# Optimum filler fraction of a yield-limited paste

## 1. The joint and its premises

A circular die of radius $a$ is bonded to a flat heat spreader with a silver-filled adhesive. The adhesive is applied as a paste and squeezed by a fixed force until it stops flowing. The filler takes up a volume fraction $f$ of the paste. We seek the $f$ that minimises the bulk resistance of a unit area of the layer,

$$R(f)=\frac{h(f)}{k(f)}, \tag{1}$$

where $h$ is the terminal thickness and $k$ is the thermal conductivity of the paste. By Fourier's law, a steady heat flow $Q$ spread uniformly over the die produces a temperature drop $\Delta T=QR/(\pi a^2)$ across the layer. The word *bulk* means that the resistances of the two boundaries of the layer are not counted in $R$.

The model rests on five premises.

1. **Filler.** The silver grains are modelled as rigid, isothermal spheres in perfect thermal contact with a matrix of conductivity $k_m$. They are small compared with $h$, and the paste is treated as a uniform medium.
2. **Mixing.** The conductivity is built up by adding filler in infinitesimal batches. Each batch sees the mixture made before it as a uniform conductor.
3. **Flow.** The paste is rigid under a shear stress below its yield stress $\tau_y$ and flows above it. It sticks to both plates, and filler and matrix move together, so that $f$ is the same everywhere.
4. **Gap.** Die and spreader are rigid, parallel plates with $h\ll a$. The normal stress in the paste is taken to be a pressure that is uniform across the gap and equals the ambient pressure at the rim.
5. **Load.** The mean applied pressure $P$, which is the force divided by $\pi a^2$, is the same for every $f$. The layer starts thicker than its terminal thickness, and curing changes neither $h$ nor $k$.

The smallest model built on these premises has one angular mode for the temperature, one coordinate $h$ for the mechanics and one simple pole for the yield stress. At each prompt below, write down your answer before reading on.

> **Predict.** Suppose that filler raises both $k$ and $h$. Which two quantities decide whether a little more filler lowers $R$?

The two relative rates of growth decide. Taking the logarithm of Eq. (1) and differentiating gives

$$\frac{d\ln R}{df}=\frac{d\ln h}{df}-\frac{d\ln k}{df}. \tag{2}$$

Filler helps as long as it raises the conductivity by a larger percentage than it raises the thickness. The next two sections supply one rate each.

## 2. One temperature mode gives the conductivity

Place a sphere of radius $b$ and conductivity $k'$ in a medium of conductivity $k$. Let $\rho$ be the distance from its centre and $\theta$ the polar angle. Measure temperature from its value at the centre, and impose the far field $T=-G\rho\cos\theta$, a uniform gradient of magnitude $G$.

The steady temperature obeys Laplace's equation in each region. The far field contains the single angular mode $\cos\theta$, whose radial solutions are $\rho$ and $\rho^{-2}$. The field that is finite at the centre and matches the far field is

$$T_{\mathrm{in}}=-C\rho\cos\theta,\qquad T_{\mathrm{out}}=-G\left(\rho-\frac{A}{\rho^2}\right)\cos\theta .$$

Continuity of the temperature and of the normal heat flux at $\rho=b$ gives two equations for the two amplitudes:

$$C=G\left(1-\frac{A}{b^3}\right),\qquad k'C=kG\left(1+\frac{2A}{b^3}\right).$$

Eliminating $C$ leaves the dipole amplitude

$$A=b^3\,\frac{k'-k}{k'+2k}. \tag{3}$$

Both boundary conditions are now met at every angle, so no second mode is needed.

> **Predict.** An isothermal sphere is the limit $k'\to\infty$. Does its dipole amplitude grow without bound?

It does not: Eq. (3) tends to $A=b^3$. The disturbance made by an isothermal grain is set by its volume, and the conductivity of the filler drops out of the model.

Now take a large ball of the medium, of radius $B$, in which $n$ isothermal spheres fill a small share $\delta=nb^3/B^3$ of the volume. To first order in $\delta$ each sphere feels the undisturbed gradient, and far away their dipoles add up to $nb^3=\delta B^3$. Define the new conductivity $k_{\mathrm{new}}$ as that of a uniform ball with the same far field. Equation (3), applied to this ball, gives

$$\frac{k_{\mathrm{new}}-k}{k_{\mathrm{new}}+2k}=\delta,\qquad k_{\mathrm{new}}=k\,(1+3\delta)+O(\delta^2).$$

One infinitesimal batch therefore raises the conductivity by $dk=3k\,\delta$.

> **Predict.** A batch replaces a share $\delta$ of the existing mixture by new spheres. Does $f$ rise by $\delta$?

It rises by less, because the share that was removed already held filler $f\delta$. The net change is $df=(1-f)\,\delta$. Eliminating $\delta$ and integrating from $k=k_m$ at $f=0$ gives

$$\frac{d\ln k}{df}=\frac{3}{1-f},\qquad k=\frac{k_m}{(1-f)^3}. \tag{4}$$

The exponent 3 is the coefficient of the single dipole mode. The rate of gain starts at 3 and stays finite for every $f<1$.

## 3. One force balance gives the thickness

Let $s$ be the distance from the axis of the die and $q(s)$ the pressure in the paste above ambient. Consider a ring of paste of radius $s$, width $ds$ and height $h$. The pressure gradient pushes it outwards with the force $-(dq/ds)\,2\pi s h\,ds$. The two plates hold it back with the force $2\tau_w\,2\pi s\,ds$, where $\tau_w$ is the shear stress at each wall. For slow flow these forces balance:

$$-h\,\frac{dq}{ds}=2\tau_w .$$

The same balance on a slice centred on the midplane shows that the shear stress grows linearly from the midplane and is largest at the walls. For the gap to close, paste must pass outwards through every radius, so $\tau_w$ must exceed $\tau_y$ at every radius. As the motion dies away, $\tau_w$ falls to $\tau_y$. With $q(a)=0$ the terminal pressure profile is a cone,

$$q(s)=\frac{2\tau_y}{h}\,(a-s).$$

> **Predict.** At a fixed load, does a paste with twice the yield stress stop at twice the thickness, or at some other multiple?

The pressure profile has to carry the load, so

$$P=\frac{1}{\pi a^2}\int_0^a q(s)\,2\pi s\,ds=\frac{2a\tau_y}{3h},\qquad h=\frac{2a\tau_y}{3P}. \tag{5}$$

The thickness is proportional to the yield stress, and it doubles. A joint is called *yield-limited* when its thickness is set by this balance.

The dependence of the yield stress on the filler is a further premise. We assume

$$\tau_y=\tau_0\left(1-\frac{f}{f_m}\right)^{-p},\qquad 0\le f<f_m<1 . \tag{6}$$

Here $\tau_0>0$ is the yield stress of the unfilled matrix, $f_m$ is the jamming fraction at which the yield stress diverges, and $p>0$ measures how steeply it does so. In this model $f_m$ enters the flow law and leaves Eq. (4) unchanged. Equations (5) and (6) give

$$h=h_0\left(1-\frac{f}{f_m}\right)^{-p},\qquad h_0=\frac{2a\tau_0}{3P},\qquad \frac{d\ln h}{df}=\frac{p}{f_m-f}. \tag{7}$$

The smallest model takes $p=1$, so that the thickness has a simple pole at $f_m$.

## 4. The smallest model in closed form

With $p=1$, Eqs. (1), (4) and (7) combine to

$$\frac{R}{R_0}=\frac{(1-f)^3}{1-f/f_m},\qquad R_0=\frac{h_0}{k_m}=\frac{2a\tau_0}{3Pk_m}, \tag{8}$$

where $R_0$ is the resistance of the unfilled joint.

> **Predict.** Examine the two ends of the range, $f=0$ and $f\to f_m$. For which $f_m$ must there be a minimum between them?

At $f=0$ the slope of $R/R_0$ is $1/f_m-3$, which is negative when $f_m>1/3$. As $f\to f_m$ the conductivity approaches the finite value $k_m/(1-f_m)^3$ while the thickness diverges, so $R$ diverges. A continuous curve that first falls and then rises without bound has a minimum in between. We take $f_m>1/3$ for the rest of this section.

To locate the minimum, introduce the distance from jamming, $x=f_m-f$, and the matrix fraction at jamming, $w=1-f_m$. Then $1-f=x+w$, and

$$\frac{R}{R_0}=f_m\,\frac{(x+w)^3}{x},\qquad \frac{d}{dx}\,\frac{(x+w)^3}{x}=\frac{(x+w)^2\,(2x-w)}{x^2}.$$

The derivative vanishes at $x=w/2$. Marking values at this point with a star, we have

$$f^\star=\frac{3f_m-1}{2},\qquad \frac{R^\star}{R_0}=\frac{27}{4}\,f_m(1-f_m)^2 . \tag{9}$$

The conductivity and the thickness there are

$$\frac{k^\star}{k_m}=\frac{8}{27\,(1-f_m)^3},\qquad \frac{h^\star}{h_0}=\frac{2f_m}{1-f_m}.$$

The whole curve can be written around this point. Expanding both sides verifies the identity

$$(x+w)^3-\frac{27}{4}\,w^2x=\left(x-\frac{w}{2}\right)^2(x+4w).$$

Multiply it by $f_m/x$ and use $x-w/2=f^\star-f$ to obtain

$$\frac{R-R^\star}{R_0}=f_m\,(f-f^\star)^2\left[1+\frac{4(1-f_m)}{f_m-f}\right]. \tag{10}$$

The square bracket is positive throughout $0\le f<f_m$. Every fraction other than $f^\star$ therefore gives a larger resistance, and Eq. (9) is the global minimum.

> **Predict.** One batch of paste has too little filler and another has too much, by the same amount. Which gives the worse joint?

The overfilled batch does. The factor $(f-f^\star)^2$ in Eq. (10) is the same for both, but the overfilled batch has the smaller $f_m-f$ and hence the larger bracket.

> **Predict.** Can a filled joint be worse than one made with no filler at all?

It can, because $R$ diverges at $f_m$. Setting $R=R_0$ in Eq. (8) gives $(1-f)^3=1-f/f_m$. Dividing out the root $f=0$ leaves the quadratic $f^2-3f+3-1/f_m=0$. Its larger root exceeds 1, and its smaller root is the break-even fraction

$$f_b=\frac{3-\sqrt{4/f_m-3}}{2}. \tag{11}$$

Between $f^\star$ and $f_b$ the joint is worse than the best one but still better than the unfilled one. Between $f_b$ and $f_m$ it is worse than the unfilled one.

## 5. The smallest model in numbers

For the adhesive we assume $f_m$ = 0.64 and $p=1$, together with an assumed matrix conductivity $k_m$ = 0.2 W/(m K) and an assumed matrix yield stress $\tau_0$ = 300 Pa. All results below belong to this model adhesive. The die has radius $a$ = 5 mm, is pressed down with $P$ = 100 kPa, and in operation sends $Q$ = 20 W through the joint.

Equations (7) and (8) give the unfilled joint a thickness $h_0$ = 10 µm and a resistance $R_0$ = 50 mm² K/W.

> **Predict.** Use Eq. (9) to find the best fraction. Is the joint at that fraction thinner or thicker than the unfilled one?

The best fraction is $f^\star$ = 0.46. The joint there is thicker than the unfilled one by a factor of 3.56, but its conductivity is higher by a factor of 6.35. The quotient of these factors is $R^\star/R_0$ = 0.560. Equation (11) puts the break-even point at $f_b$ = 0.599.

The table follows from Eqs. (1), (4) and (7).

| $f$ | $k$ in W/(m K) | $h$ in µm | $R$ in mm² K/W | $\Delta T$ in K |
|---|---|---|---|---|
| 0 | 0.200 | 10 | 50 | 12.7 |
| 0.200 | 0.391 | 14.5 | 37.2 | 9.48 |
| 0.360 | 0.763 | 22.9 | 30.0 | 7.63 |
| 0.460 (optimum) | 1.27 | 35.6 | 28.0 | 7.13 |
| 0.560 | 2.35 | 80 | 34.1 | 8.68 |
| 0.599 (break-even) | 3.09 | 155 | 50 | 12.7 |
| 0.620 | 3.64 | 320 | 87.8 | 22.4 |

The conductivity rises from each row to the next, while the resistance falls and then rises. From the optimum to the last row the conductivity gains a factor of 2.87 and the thickness a factor of 9, so the resistance grows by a factor of 3.14. The best-conducting paste in the table thus makes the worst joint. Its layer is also the thickest, with $h/a$ = 0.064, so the ratio that premise 4 takes to be small is below one tenth in every row.

The two rows next to the optimum lie 0.1 below and above it. The underfilled joint exceeds $R^\star$ by 1.97 mm² K/W and the overfilled joint by 6.08 mm² K/W. This is the asymmetry of Eq. (10).

## 6. Comparison with the general statement

Now let $p$ take any positive value, keeping the other premises. The resistance becomes

$$\frac{R}{R_0}=(1-f)^3\left(1-\frac{f}{f_m}\right)^{-p}. \tag{12}$$

> **Predict.** Does a larger $p$ move the optimum towards jamming or away from it? Can the optimum reach $f=0$?

Insert the rates from Eqs. (4) and (7) into Eq. (2):

$$\frac{d\ln R}{df}=\frac{p}{f_m-f}-\frac{3}{1-f}=\frac{(3-p)f-(3f_m-p)}{(1-f)(f_m-f)}. \tag{13}$$

The denominator is positive for $0\le f<f_m$. The numerator is linear in $f$, so its signs at the two ends fix its sign in between. At $f=0$ it equals $p-3f_m$, and at $f=f_m$ it equals $p(1-f_m)$, which is positive.

If $p<3f_m$, the numerator starts negative and crosses zero once, which proves the general statement. **For $k=k_m/(1-f)^3$ and a terminal thickness proportional to $(1-f/f_m)^{-p}$, with $0<p<3f_m$ and $f_m<1$, the bulk resistance at fixed pressure is least at**

$$f^\star=\frac{3f_m-p}{3-p}. \tag{14}$$

**Beyond this fraction, each further addition of filler raises the resistance.**

At the optimum, $1-f^\star=3(1-f_m)/(3-p)$ and $f_m-f^\star=p(1-f_m)/(3-p)$. Substituting these in Eq. (12) gives the least resistance,

$$\frac{R^\star}{R_0}=\left[\frac{3(1-f_m)}{3-p}\right]^3\left[\frac{f_m(3-p)}{p(1-f_m)}\right]^p . \tag{15}$$

For $p=1$, Eqs. (14) and (15) reduce to Eq. (9), and the condition $p<3f_m$ becomes $f_m>1/3$. At the optimum of Eq. (14), the two rates in Eq. (2) meet at the common value $(3-p)/(1-f_m)$, which is 5.56 for the model adhesive.

Differentiating Eq. (14) answers the first question of the prompt:

$$\frac{df^\star}{dp}=-\frac{3(1-f_m)}{(3-p)^2}<0 .$$

A steeper yield law moves the optimum away from jamming, and the optimum reaches zero at $p=3f_m$. For $f_m$ = 0.64 this threshold is 1.92. The next table compares Eq. (14) with a numerical minimisation of Eq. (12) for the assumed exponents $p$ = 0.5, 1 and 1.5, all below the threshold.

| $p$ | $f^\star$ from Eq. (14) | $f^\star$ by minimisation | $R^\star/R_0$ from Eq. (15) |
|---|---|---|---|
| 0.5 | 0.568 | 0.568 | 0.240 |
| 1 | 0.460 | 0.460 | 0.560 |
| 1.5 | 0.280 | 0.280 | 0.885 |

> **Predict.** For $p=2$ and the same $f_m$, Eq. (14) returns a negative number. What is the best fraction then?

It is $f=0$. When $p\ge 3f_m$, the numerator of Eq. (13) is non-negative at $f=0$ and positive at $f_m$. The resistance then rises over the whole range, and any filler makes the joint worse.

The sign of $p-3f_m$ decides whether the resistance first falls or rises, as the plot of Eq. (12) shows for $f_m$ = 0.64 and four exponents, with $R/R_0$ on a logarithmic axis. For $p$ = 0.5, 1 and 1.5 the curve dips to the marked minimum, which becomes shallower and moves to smaller $f$ as $p$ grows. For $p=2$, above the threshold of 1.92, the curve rises from the start and never falls below the resistance of the unfilled joint.

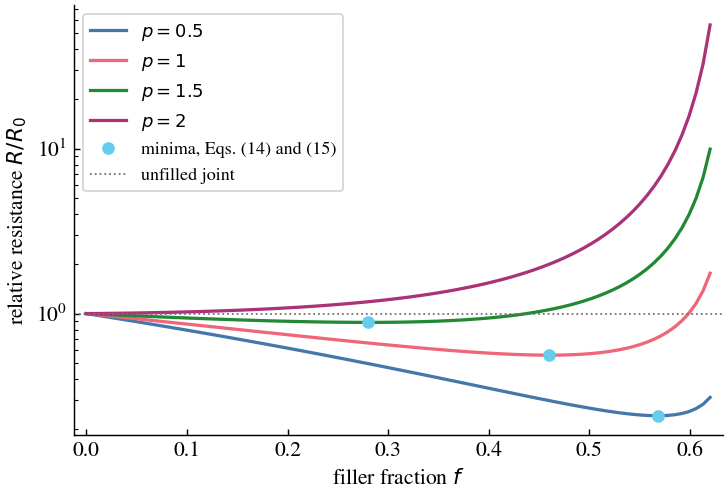

The other two conditions have equally direct meanings. If $p=0$, the thickness is constant and $R$ falls all the way to $f_m$. If $f_m=1$ and $p<3$, Eq. (12) becomes $R/R_0=(1-f)^{3-p}$, which also falls throughout. The interior minimum arises because the conductivity grows faster at the start, while the thickness diverges at a fraction where the conductivity is still finite.

## 7. Four predictions to test yourself

> **Predict.** The assembly pressure on the model adhesive is doubled. What happens to $f^\star$ and to $R^\star$?

The pressure enters Eq. (12) through the prefactor $R_0\propto 1/P$ and does not appear in Eq. (14). The best fraction stays at 0.46, and the least resistance is halved to 14.0 mm² K/W. By the same argument, $a$, $\tau_0$ and $k_m$ scale the resistance without moving its minimum.

> **Predict.** The two boundaries add an assumed total resistance $R_c$ = 5 mm² K/W, independent of $f$. Does the optimum move?

It does not, because a constant drops out of the derivative of $R+R_c$. The relative saving over the unfilled joint becomes $(R_0-R^\star)/(R_0+R_c)$. It falls from 44% without the boundary resistance to 40% with it.

> **Predict.** Spacers that carry no heat keep the gap from closing below $h_s$ = 50 µm, which is more than $h^\star$. Is the best fraction of the model adhesive now above or below $f^\star$?

It is above. The thickness is now the larger of $h_s$ and the value from Eq. (7). For $p=1$ the two are equal at

$$f_s=f_m\left(1-\frac{h_0}{h_s}\right),$$

and $h_s>h^\star$ implies $f_s>f^\star$. Below $f_s$ the plates rest on the spacers, so the thickness is fixed and filler lowers the resistance. Above $f_s$ the joint is yield-limited and already past $f^\star$, so filler raises the resistance. The minimum lies at $f_s$ = 0.512, where $R=h_s(1-f_s)^3/k_m$ = 29.1 mm² K/W.

> **Predict.** A second model paste has the same $f_m$ but an unknown $p$. At one fixed pressure, take its terminal thickness to be $h_1$ = 20 µm at $f_1$ = 0.32 and $h_2$ = 50 µm at $f_2$ = 0.48. Which mixture makes the better joint, and where is the optimum?

The ratio of the resistances follows from Eqs. (1) and (4), and the exponent follows from the ratio of the thicknesses in Eq. (7):

$$\frac{R_2}{R_1}=\frac{h_2}{h_1}\left(\frac{1-f_2}{1-f_1}\right)^3,\qquad p=\frac{\ln(h_2/h_1)}{\ln\left[(f_m-f_1)/(f_m-f_2)\right]}.$$

The first formula gives $R_2/R_1$ = 1.12, so the mixture with less filler makes the better joint. The second gives $p$ = 1.32, which is below $3f_m$. Equation (14) therefore applies and places the optimum between the two mixtures, at $f^\star$ = 0.356.